\subsection*{Problem}

An isolated trench is printed in a model tin-oxide resist of negative tone: the film stays where the absorbed dose exceeds a threshold and is removed elsewhere. The trench is thus the dark part of the image. Find the standard deviation of the position of one trench edge, and that of the local trench width, caused by photon noise.

\textbf{Exposure and film.} The wavelength is $\lambda=13.5\,\mathrm{nm}$, the incident clear-field dose is $D_0=60\,\mathrm{mJ/cm^2}$, the film thickness is $t=20\,\mathrm{nm}$, and the mean trench width is $W=20\,\mathrm{nm}$. The linear absorption coefficient is assumed to be $\mu=20\,\mathrm{\mu m^{-1}}$.

\textbf{Image.} Relative to the clear field, the intensity across the trench is assumed to be
\begin{equation}
I(x)=1-C\,e^{-x^2/(2b^2)},
\end{equation}
with assumed contrast $C=0.9$ and assumed width parameter $b=10\,\mathrm{nm}$. The threshold places the mean edges at $x=\pm x_e$, where $x_e=W/2$.

\textbf{Averaging.} The dose at an edge is averaged over a rectangle centred on that edge, with assumed width $w=5\,\mathrm{nm}$ across the edge and assumed length $L=10\,\mathrm{nm}$ along it.

\textbf{Premises.} Photons arrive independently at normal incidence, reflection is left out, and the lateral image is the same at all depths. Each absorbed photon contributes equally to the dose, and no other random process acts. If $K$ photons are absorbed in the rectangle and $N$ is the mean of $K$, the dose profile near the edge is the mean profile multiplied by $K/N$.

\subsection*{Solution}

\textbf{Result.} To first order in the relative dose fluctuation, the edge position has standard deviation
\begin{equation}
\sigma_x=\frac{1}{S\sqrt N},\qquad
S=\left|\frac{d\ln I}{dx}\right|_{x_e},
\end{equation}
where $S$ is the image log-slope (ILS). For the data above,
\begin{equation}
\sigma_x=0.476\,\mathrm{nm},\qquad
\sigma_W=\sqrt2\,\sigma_x=0.673\,\mathrm{nm}.
\end{equation}

\textbf{Proof.} Independent arrivals give a Poisson number of incident photons. Independent absorption of each photon with the same probability leaves a Poisson number $K$ of absorbed photons, so $\operatorname{Var}K=N$. The relative fluctuation $\varepsilon=(K-N)/N$ therefore has zero mean and variance $1/N$.

Take the right edge, where $I$ rises with $x$. The threshold condition for the displaced edge $x_e+\delta x$ is
\begin{equation}
(1+\varepsilon)\,I(x_e+\delta x)=I(x_e).
\end{equation}
Taking logarithms and keeping first-order terms gives
\begin{equation}
\varepsilon+S\,\delta x=0,\qquad
\delta x=-\frac{\varepsilon}{S}.
\end{equation}
A surplus of photons moves this edge inward and narrows the trench. The variance of $\delta x$ is $1/(S^2N)$, which proves the formula. The left edge follows by reflection. The two rectangles do not overlap, because $w<W$, so their counts are independent. The edge variances add in the width, which gives $\sigma_W=\sqrt2\,\sigma_x$.

\textbf{Log-slope.} At the edge, $I(x_e)=0.454$. Differentiating the logarithm of the image gives
\begin{equation}
S=\frac{C\,x_e\,e^{-x_e^2/(2b^2)}}{b^2\,I(x_e)}
=0.120\,\mathrm{nm^{-1}}.
\end{equation}

\textbf{Absorbed photons.} The photon energy is $E=hc/\lambda=91.8\,\mathrm{eV}$. The clear-field dose equals $3745\,\mathrm{eV/nm^2}$, so the incident photon density there is
\begin{equation}
\frac{D_0}{E}=40.8\,\mathrm{nm^{-2}}.
\end{equation}
By the Beer--Lambert law the film absorbs the fraction
\begin{equation}
\eta=\int_0^t\mu e^{-\mu z}\,dz=1-e^{-\mu t}=0.330.
\end{equation}
The image integrated across the rectangle is
\begin{equation}
\begin{aligned}
J&=\int_{x_e-w/2}^{x_e+w/2}I(x)\,dx\\
&=w-Cb\sqrt{\frac{\pi}{2}}\left[
\operatorname{erf}\frac{x_e+w/2}{\sqrt2\,b}
-\operatorname{erf}\frac{x_e-w/2}{\sqrt2\,b}\right]\\
&=2.27\,\mathrm{nm}.
\end{aligned}
\end{equation}
The mean absorbed number follows as
\begin{equation}
N=\eta\,\frac{D_0}{E}\,L\,J
=0.330\times40.8\,\mathrm{nm^{-2}}
\times10\,\mathrm{nm}\times2.27\,\mathrm{nm}
=305.
\end{equation}

\textbf{Edge noise.} Substitution gives
\begin{equation}
\sigma_x=\frac{1}{(0.120\,\mathrm{nm^{-1}})\sqrt{305}}
=0.476\,\mathrm{nm}.
\end{equation}

\textbf{Check without linearisation.} For a given count $K$, the threshold condition can be solved in closed form:
\begin{equation}
x_K=b\sqrt{2\ln\frac{C}{1-I(x_e)N/K}},\qquad
I(x_e)N<K<\frac{I(x_e)N}{1-C}.
\end{equation}
The values $K=N-\sqrt N$ and $K=N+\sqrt N$, one standard deviation from the mean, lie inside this interval. There the formula gives $x_K=10.5\,\mathrm{nm}$ and $x_K=9.55\,\mathrm{nm}$. Half the distance between these positions is $0.478\,\mathrm{nm}$, which differs from the first-order $\sigma_x$ by $0.41\,\%$.

Solving the threshold condition without linearisation gives the right edge position $x_K$, plotted against the absorbed count $K$ together with the first-order result $x_e-(K-N)/(NS)$, for $D_0=60\,\mathrm{mJ/cm^2}$, $W=20\,\mathrm{nm}$ and the other data unchanged. The two nearly coincide between $N-\sqrt N$ and $N+\sqrt N$. Farther from the mean count the closed-form curve bends above the straight line on both sides.

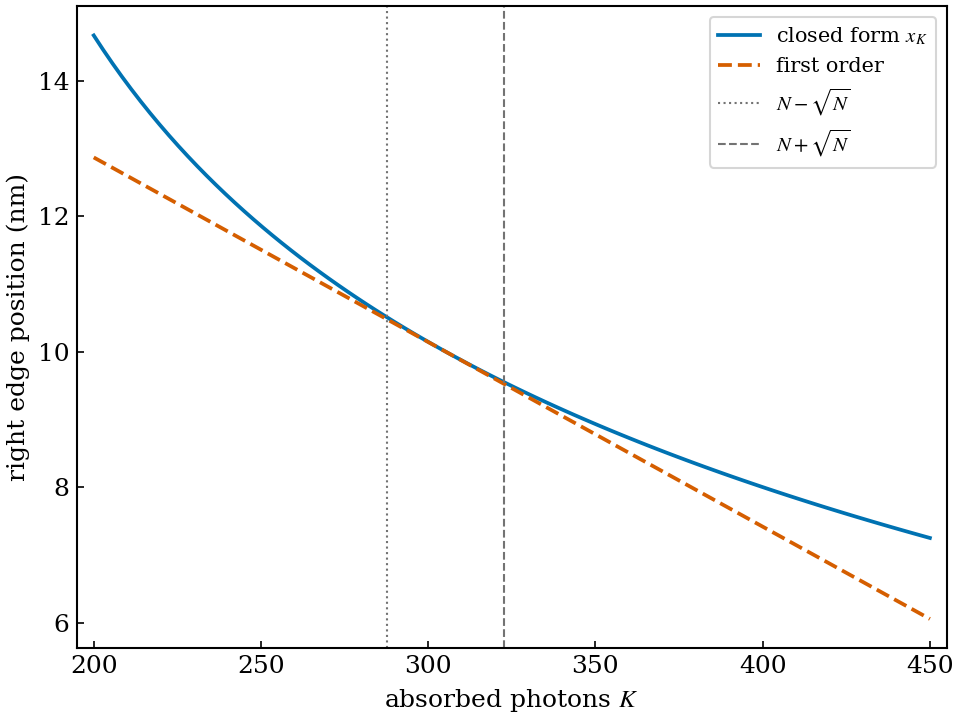

